\textbf{Question.} I am modelling gate-based spin readout of a GaAs double dot. The gate belongs to a one-port resonator whose capacitance is $C$ for the triplet and $C+\Delta C$ for the singlet. My assumed model parameters are $C=0.5$ pF, $\Delta C=1$ fF, a triplet resonance at $f_0=400$ MHz, an internal quality factor $Q_0=3000$ and a coupling coefficient $b=Q_0/Q_{\mathrm{ext}}=4$, so the sensor is overcoupled. I probe at $f_0$. By how much does the reflection coefficient differ between the spin states, and would I gain by retuning to critical coupling, $b=1$, at fixed $Q_0$?

\bigskip
\textbf{Answer.} In your model, retuning to critical coupling lowers the signal, although the small-shift formula predicts a gain.

Take an inductance $L$, the capacitance $C$ and a loss conductance $G$ in parallel, with time dependence $e^{i\omega t}$, $\omega_0=2\pi f_0=1/\sqrt{LC}$ and $Q_0=\omega_0C/G$. Seen through an ideal transformer, the feed line has the real characteristic admittance $Y_0=\omega_0C/Q_{\mathrm{ext}}=bG$. Assume that $\Delta C>0$ is independent of the drive, that $L$ and $G$ are independent of the spin, and that the circuit is in its steady state. All numbers below belong to this model.

At $\omega_0$ the susceptances of $L$ and $C$ cancel, leaving the singlet admittance $Y=G+i\omega_0\Delta C=G(1+ix)$. The voltage reflection coefficient is
\begin{equation}\label{eq:gamma}
\Gamma(x)=\frac{Y_0-Y}{Y_0+Y}=\frac{2b}{1+b+ix}-1,\qquad x=Q_0\frac{\Delta C}{C}.
\end{equation}
The triplet gives $\Gamma(0)$, and the singlet has $x=6$. Define the signal as $S=|\Gamma(x)-\Gamma(0)|$.

\medskip
\textbf{A wrong attempt.} The reasoning in this paragraph is wrong. Since $\Delta C/C$ is just 0.20\,\%, keep the first order:
\begin{equation}\label{eq:bad}
\Gamma(x)-\Gamma(0)\approx x\,\Gamma'(0)=-\frac{2ibx}{(1+b)^2}\qquad\text{(wrong for these parameters)}.
\end{equation}
Its modulus is
\begin{equation}\label{eq:lin}
S_{\mathrm{lin}}=\frac{2b}{(1+b)^2}\,Q_0\frac{\Delta C}{C}.
\end{equation}
The derivative of $b/(1+b)^2$ is $(1-b)/(1+b)^3$, so the maximum lies at $b=1$ and equals $Q_0\Delta C/(2C)$. The wrong answer is then that your signal is 1.92, and that critical coupling would raise it to 3, a gain by a factor of 1.56.

\medskip
\textbf{The symptom.} By \eqref{eq:gamma}, the absorbed fraction of the incident power is
\begin{equation}\label{eq:abs}
1-|\Gamma|^2=\frac{4b}{(1+b)^2+x^2}>0.
\end{equation}
Both reflection coefficients therefore lie inside the unit circle, and $S<2$. A signal of 3 is impossible.

The overcoupled value passes this test but fails a sharper one. Rearranging \eqref{eq:gamma} gives
\begin{equation}
\Gamma+\frac{1}{1+b}=\frac{b}{1+b}\,\frac{1+b-ix}{1+b+ix}.
\end{equation}
The last fraction has unit modulus, so $\Gamma$ moves on a circle of diameter $D=2b/(1+b)$, and $S$ is a chord of it. At $b=4$ the claimed chord, 1.92, exceeds the diameter, 1.60.

\medskip
\textbf{The faulty line.} It is \eqref{eq:bad}. With the loaded quality factor $Q_L=Q_0/(1+b)$,
\begin{equation}
\Gamma+1=\frac{D}{1+iu},\qquad u=\frac{x}{1+b}=Q_L\frac{\Delta C}{C}.
\end{equation}
The expansion is a geometric series in $u$. It converges for $u<1$, and stopping at first order requires $u\ll1$, which a small $\Delta C/C$ does not ensure.

To interpret $u$, probe the triplet circuit at a frequency $f$, which replaces $x$ in \eqref{eq:abs} by $Q_0(f/f_0-f_0/f)$. The absorption halves where this equals $\pm(1+b)$, so the full linewidth is $w=f_0/Q_L$. The singlet lowers the resonance by
\begin{equation}
\delta f=f_0\left[1-\left(1+\frac{\Delta C}{C}\right)^{-1/2}\right]\approx\frac{f_0\,\Delta C}{2C}.
\end{equation}
Hence $u\approx2\,\delta f/w$, the shift in units of half the linewidth. Your sensor has $\delta f=399$ kHz and $w=667$ kHz, with $u=1.20$: the series does not even converge.

\medskip
\textbf{The mended derivation.} Subtract without expanding:
\begin{equation}
\Gamma(x)-\Gamma(0)=-\frac{2ibx}{(1+b)(1+b+ix)},
\end{equation}
so that
\begin{equation}\label{eq:full}
S=\frac{2bx}{(1+b)\sqrt{(1+b)^2+x^2}}=\frac{Du}{\sqrt{1+u^2}}=\frac{S_{\mathrm{lin}}}{\sqrt{1+u^2}}.
\end{equation}
This stays below $D$ and reduces to \eqref{eq:lin} for $u\ll1$. At fixed $x$, with the probe still at $f_0$,
\begin{equation}
\frac{\partial\ln S}{\partial b}=\frac{x^2-(b-1)(1+b)^2}{b(1+b)\left[(1+b)^2+x^2\right]}.
\end{equation}
The product $(b-1)(1+b)^2$ is negative for $b<1$ and rises monotonically from zero, without bound, for $b>1$. There is thus a single maximum, at
\begin{equation}
(b_{\mathrm{opt}}-1)(1+b_{\mathrm{opt}})^2=x^2.
\end{equation}
For $x\ll1$ this gives $b_{\mathrm{opt}}\approx1+x^2/4$ and $S\approx Q_0\Delta C/(2C)$: critical coupling is the small-shift limit of the optimum. For any $x>0$ the optimum is overcoupled, and yours is $b_{\mathrm{opt}}=3.12$.

How much does the choice of coupling matter? The plot shows $S$, $S_{\mathrm{lin}}$ and the diameter $D$ against $b$, at fixed $x=6$ and with the probe at $f_0$. The linear formula peaks at critical coupling, far above the bound $D$, whereas the full signal stays below $D$ and has a broad maximum of 1.25 at $b_{\mathrm{opt}}$, which your sensor at $b=4$ almost reaches.

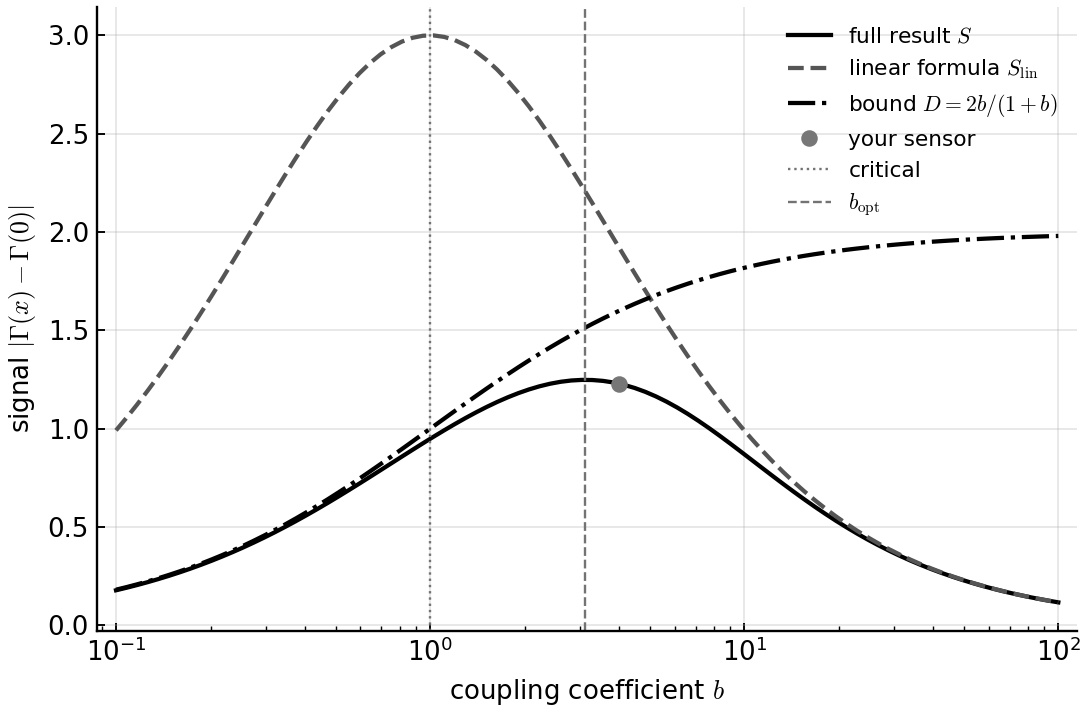

\medskip
\textbf{The size of the error.} By \eqref{eq:full}, the linear formula overestimates the signal by the factor $\sqrt{1+u^2}$:

\begin{center}
\begin{tabular}{lccccc}
Coupling & $b$ & $u$ & $S_{\mathrm{lin}}$ (wrong) & $S$ & Overestimate\\
\hline
yours & 4 & 1.20 & 1.92 & 1.23 & 56.2\,\%\\
optimal & 3.12 & 1.46 & 2.21 & 1.25 & 76.6\,\%\\
critical & 1 & 3 & 3 & 0.949 & 216\,\%
\end{tabular}
\end{center}

At your coupling, keeping the overestimate within 5\,\% would require $u\le0.320$, that is, $\Delta C\le0.267$ fF.

Assume fixed incident power and additive white noise of fixed spectral density. The power signal-to-noise ratio after a steady-state integration time $\tau$ is then proportional to $S^2\tau$. The linear formula therefore underestimates the time your sensor needs by the factor $1+u^2=2.44$.

Your signal is $S=1.23$. Retuning to $b=1$ would multiply it by 0.772 and lengthen the integration by a factor of 1.68, whereas retuning to $b_{\mathrm{opt}}$ would raise it by 1.6\,\%.